# Oxygen pressure and the vacancy density of hafnium oxide

**Student:** Hafnium oxide is annealed in low-pressure nitrogen with a trace of oxygen. Each oxygen vacancy puts half an O₂ molecule into the gas. So the vacancy density should vary as the oxygen pressure to the power $-1/2$. Why do you claim $-1/6$?

**Lecturer:** Each vacancy in this problem also releases two electrons, and their density enters the same balance. Let me fix the symbols first. The vacancy is doubly positive relative to the perfect lattice. Its number per volume is $[V]$, and $n$ is the number of conduction electrons per volume. The oxygen partial pressure is $P$, the standard pressure is $P^\circ = 1$ bar, and $p = P/P^\circ$ is a pure number. The elementary charge $e$ is positive. The claim is

$$[V] = \left(\frac{K}{4}\right)^{1/3} p^{-1/6}, \qquad n = 2[V],$$

where $K$ depends on temperature but not on $p$.

**Student:** Then I want the premises before the algebra.

**Lecturer:** There are five.

1. The oxide exchanges oxygen with the gas until equilibrium at temperature $T$. The gas is a reservoir, so the exchange leaves $P$ unchanged. Nitrogen does not react with the oxide.
2. The gas is ideal.
3. Vacancies are dilute and do not interact. All of them are doubly positive.
4. The conduction electrons are dilute enough for Boltzmann statistics, in a parabolic band.
5. The region considered is neutral, and free electrons are the sole charge that balances the vacancies.

I also take the energies of the solid to be independent of the gas pressure.

## The mass-action law

**Student:** You have a constant $K$ already. Where does it come from?

**Lecturer:** From the free energy of one event:

$$\mathrm{O_{lattice}} \rightleftharpoons V^{2+} + 2e^- + \tfrac12\,\mathrm{O_2(gas)}.$$

In the ionic count, the site held O²⁻. A neutral atom leaves, so two electrons stay behind. The charge on the right is $+2-2=0$, as on the left. We need the free-energy cost of each of the three products.

**Student:** Start with the vacancy. Is its cost just the energy of removing the ion?

**Lecturer:** That part is $g_V$, which includes any vibrational contribution. There is also the entropy of placement. With $S$ oxygen sites and $N$ vacancies, the number of arrangements is

$$W(N) = \frac{S!}{N!\,(S-N)!}, \qquad \frac{W(N+1)}{W(N)} = \frac{S-N}{N+1}.$$

One more vacancy therefore changes the free energy by $g_V - k_BT\ln[(S-N)/(N+1)]$. For $1 \ll N \ll S$, with $N_s$ the number of oxygen sites per volume, this becomes

$$\mu_V = g_V + k_BT\ln\frac{[V]}{N_s}.$$

**Student:** And the electrons? They have no sites to count.

**Lecturer:** They have band states. Let $E_c$ be the band edge, $m$ the effective mass and $\mu_e$ the electron chemical potential. The density of states, with both spins, is

$$D(E) = \frac{1}{2\pi^2}\left(\frac{2m}{\hbar^2}\right)^{3/2}\sqrt{E-E_c}.$$

Multiply by the Boltzmann occupation $e^{-(E-\mu_e)/k_BT}$ and integrate from $E_c$ upward. With $\int_0^\infty \sqrt{x}\,e^{-x/t}\,dx = \tfrac12\sqrt{\pi}\,t^{3/2}$ we get

$$n = N_c\, e^{-(E_c-\mu_e)/k_BT}, \qquad N_c = 2\left(\frac{m k_BT}{2\pi\hbar^2}\right)^{3/2}.$$

Solving for the chemical potential gives $\mu_e = E_c + k_BT\ln(n/N_c)$.

**Student:** The gas is the last piece.

**Lecturer:** At fixed temperature the chemical potential of an ideal-gas component obeys $d\mu = k_BT\,dP/P$. Integrating from $P^\circ$ to $P$ gives

$$\mu_{\mathrm{O_2}} = \mu^\circ(T) + k_BT\ln p.$$

At equilibrium the event neither raises nor lowers the total free energy to first order:

$$\mu_V + 2\mu_e + \tfrac12\mu_{\mathrm{O_2}} = 0.$$

There is no separate term for the lattice oxygen, because $g_V$ is measured from the occupied site. Insert the three expressions and collect the constants in $\Delta G^\circ = g_V + 2E_c + \tfrac12\mu^\circ$:

$$\Delta G^\circ + k_BT\ln\left[\frac{[V]}{N_s}\left(\frac{n}{N_c}\right)^2 p^{1/2}\right] = 0.$$

Exponentiation gives the mass-action law,

$$n^2[V]\,p^{1/2} = K, \qquad K = N_sN_c^2\,e^{-\Delta G^\circ/k_BT}.$$

Since $p$ is a pure number, $K$ has the unit of a density cubed.

**Student:** I object to $g_V$. Removing a charged ion costs an energy that depends on the zero of the electrostatic potential, so $K$ would be arbitrary.

**Lecturer:** Shift the potential of the whole crystal by $\varphi$. The doubly positive vacancy raises $g_V$ by $2e\varphi$. Each electron has charge $-e$, so $2E_c$ falls by $2e\varphi$. The sum $\Delta G^\circ$ is unchanged, and so is $K$.

## Neutrality fixes the exponent

**Student:** Fine. But $n^2[V]p^{1/2}=K$ still gives $[V]\propto p^{-1/2}$.

**Lecturer:** It does if $n$ is held fixed. Here premise 5 ties $n$ to the vacancies. Each vacancy carries $+2e$ and each electron $-e$, so zero net charge means

$$2[V] - n = 0, \qquad n = 2[V].$$

Substitute this into the mass-action law:

$$(2[V])^2[V]\,p^{1/2} = 4[V]^3p^{1/2} = K.$$

Divide by $4p^{1/2}$ and take the positive cube root:

$$\boxed{[V] = \left(\frac{K}{4}\right)^{1/3}p^{-1/6}}, \qquad n = 2[V] = 2^{1/3}K^{1/3}p^{-1/6}.$$

The last form follows because $2/4^{1/3} = 2^{1/3}$.

**Student:** A zero first-order change could also mark a maximum of the free energy. Why does the oxide settle at this density?

**Lecturer:** Evaluate the cost of one more event along the neutral line $n=2[V]$:

$$\Delta G = k_BT\ln\frac{4[V]^3p^{1/2}}{K}.$$

It rises steadily with $[V]$. Below the boxed density it is negative, so vacancies form. Above that density it is positive, so vacancies are refilled. The boxed density is the minimum, and the cube has one positive root, so there is no second equilibrium.

**Student:** Can you show me where my power $-1/2$ got lost, without the cube root?

**Lecturer:** Take logarithms of the mass-action law and vary the pressure at fixed temperature:

$$2\,d\ln n + d\ln[V] = -\tfrac12\,d\ln p.$$

With $n=2[V]$ the two logarithmic changes are equal, and the left side is $3\,d\ln[V]$. Your $-1/2$ is shared among three released particles, one vacancy and two electrons. That gives $-1/6$.

## Testing the charge premise

**Student:** Suppose the oxide contains other charged impurities. Does the exponent survive?

**Lecturer:** Let fixed impurities contribute a net charge density $eD$, where $D$ may have either sign. Neutrality becomes $n = 2[V]+D$, so $dn = 2\,d[V]$ and $d\ln n = (2[V]/n)\,d\ln[V]$. The logarithmic equation then reads

$$\left(\frac{4[V]}{n}+1\right)d\ln[V] = -\tfrac12\,d\ln p,$$

and hence

$$\frac{d\ln[V]}{d\ln p} = -\frac{n}{2\,(n+4[V])}.$$

Three cases follow:

- For $D=0$ we have $n=2[V]$, and the slope is $-2/12=-1/6$.
- For fixed donors with $D\gg[V]$ we have $n\gg[V]$, and the slope tends to $-1/2$. This is your first answer.
- For fixed acceptors that balance nearly all the vacancy charge we have $n\ll[V]$, and the slope tends to zero.

The plot below shows $[V]$ in units of $|D|$ against $p|D|^6/K^2$, which is proportional to the oxygen pressure at fixed temperature and fixed $|D|$; the boxed law for no impurity charge is drawn on the same scales. Toward low pressure the three curves merge, because the vacancies then outweigh the impurities. Toward high pressure the donor curve steepens to your slope $-1/2$, while the acceptor curve levels off at $[V]=|D|/2$.

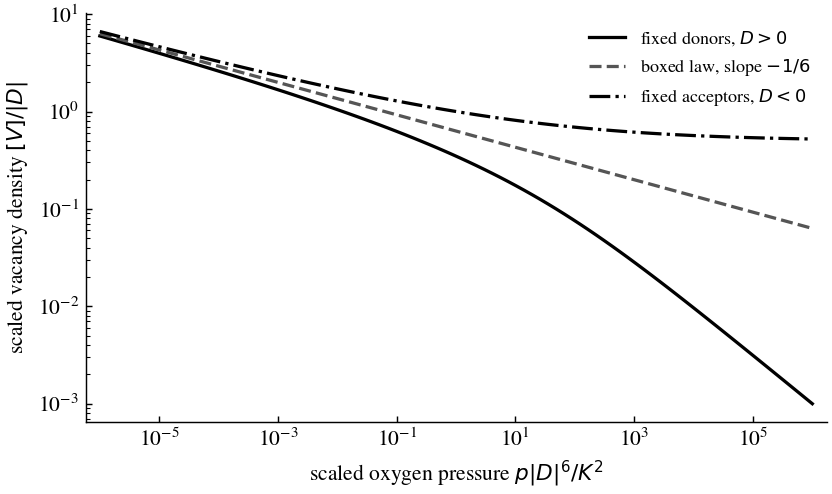

**Student:** So the exponent depends on the fixed impurity charge. What if a vacancy recaptures electrons?

**Lecturer:** Then premise 3 is in question. For capture of $j$ electrons, with $j=1$ or $2$, the same mass-action argument gives

$$\frac{[V^{(2-j)+}]}{[V]} = B_j(T)\,n^j,$$

where $B_j$ does not depend on pressure. As long as these captured states are few, $n$ follows the boxed law and the ratio grows as $p^{-j/6}$. Lower oxygen pressure therefore pushes the system toward captured electrons. At fixed temperature, premise 3 sets a lower bound on $p$.

**Student:** And the surfaces? A layer can carry charge near its faces.

**Lecturer:** Let $\phi$ be the potential measured from its value in neutral oxide, where the densities are $[V]_0$ and $n_0=2[V]_0$. In equilibrium,

$$[V]=[V]_0e^{-2e\phi/k_BT}, \qquad n=n_0e^{e\phi/k_BT}.$$

The product $n^2[V]$ does not change, so the mass-action law holds even in the charged part. It is neutrality that fails there. For $e|\phi|\ll k_BT$ the charge density is

$$\rho = e(2[V]-n) \approx -\frac{e^2\phi}{k_BT}\,(4[V]_0+n_0) = -\frac{6e^2[V]_0}{k_BT}\,\phi.$$

Poisson's equation $\phi''=-\rho/\varepsilon$, with permittivity $\varepsilon$, becomes

$$\phi''=\frac{\phi}{\lambda^2}, \qquad \lambda=\sqrt{\frac{\varepsilon k_BT}{6e^2[V]_0}}.$$

For a layer of thickness $L$ with the same small potential $\phi_s$ on both faces, the potential at mid-depth is $\phi_s/\cosh(L/2\lambda)$. A layer with $L\gg2\lambda$ has a neutral interior, and the boxed law applies there.

## A low-pressure nitrogen anneal

**Student:** Put numbers in. I will complain about each assumption.

**Lecturer:** Take a model hafnium oxide layer, 1 µm thick, at 1200 K. The total pressure is 100 Pa, and the oxygen mole fraction in the nitrogen is 10⁻⁶. The partial pressure is the product of the two, so $P$ = 1.00 × 10⁻⁴ Pa and $p$ = 1.00 × 10⁻⁹.

The model's parameters are assumed:

| Assumed quantity | Value |
|---|---|
| Oxygen site density $N_s$ | 5 × 10²² cm⁻³ |
| Effective mass $m$, in free-electron masses | 1 |
| Standard reaction free energy $\Delta G^\circ$ at this temperature | 4.5 eV |
| Relative permittivity $\varepsilon/\varepsilon_0$ | 20 |

The model vacancies are all doubly positive, and there are no charged impurities. The steps are then:

- The band formula gives $N_c$ = 2.01 × 10²⁰ cm⁻³.
- The mass-action constant is $K$ = 2.54 × 10⁴⁴ cm⁻⁹.
- The boxed law gives $[V]$ = 1.26 × 10¹⁶ cm⁻³.
- Neutrality gives $n$ = 2.52 × 10¹⁶ cm⁻³.

**Student:** First complaint: you assumed that both species are dilute.

**Lecturer:** Now we can test it. The ratios are $[V]/N_s$ = 2.5 × 10⁻⁷ and $n/N_c$ = 1.3 × 10⁻⁴. For a stricter test, keep the occupied-site count and the Fermi occupation. With $\eta=(\mu_e-E_c)/k_BT$, the two conditions are

$$\frac{[V]}{N_s-[V]} = \frac{e^{-\Delta G^\circ/k_BT-2\eta}}{p^{1/2}}, \qquad 2[V] = N_c\,\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt{x}\,dx}{e^{x-\eta}+1}.$$

Their numerical solution agrees with the boxed law to within one part in a thousand.

**Student:** Second complaint: the surfaces.

**Lecturer:** The screening length is $\lambda$ = 38.9 nm. At mid-depth a small surface potential is reduced to a fraction 5.2 × 10⁻⁶ of its surface value. The interior of this model layer is neutral in the sense we used.

**Student:** Third: holes could also carry charge.

**Lecturer:** Assume a band gap $E_g$ of 5.5 eV and a hole mass equal to the electron mass. Boltzmann statistics for both carriers give the hole density $N_c^2e^{-E_g/k_BT}/n$. Divided by $n$, it is 5.0 × 10⁻¹⁶. Holes do not disturb the charge balance in this model.

**Student:** Last complaint: you invented $\Delta G^\circ$.

**Lecturer:** The absolute density does rest on it. Because of the cube root, $[V]$ contains the factor $e^{-\Delta G^\circ/3k_BT}$. Raising the assumed value by 0.3 eV multiplies $[V]$ by 0.380. The pressure ratio does not contain $\Delta G^\circ$:

$$\frac{[V]_2}{[V]_1} = \left(\frac{P_1}{P_2}\right)^{1/6}.$$

**Student:** So if I lower the total pressure by a factor $2^6$ and keep the oxygen fraction, the partial pressure falls by the same factor, and the vacancy density merely doubles?

**Lecturer:** Yes, at the same temperature and under the same five premises. It rises from 1.26 × 10¹⁶ to 2.52 × 10¹⁶ cm⁻³, and the electron density doubles with it. An ageing model that takes these vacancies as its initial defects then starts with twice as many in the same neutral volume.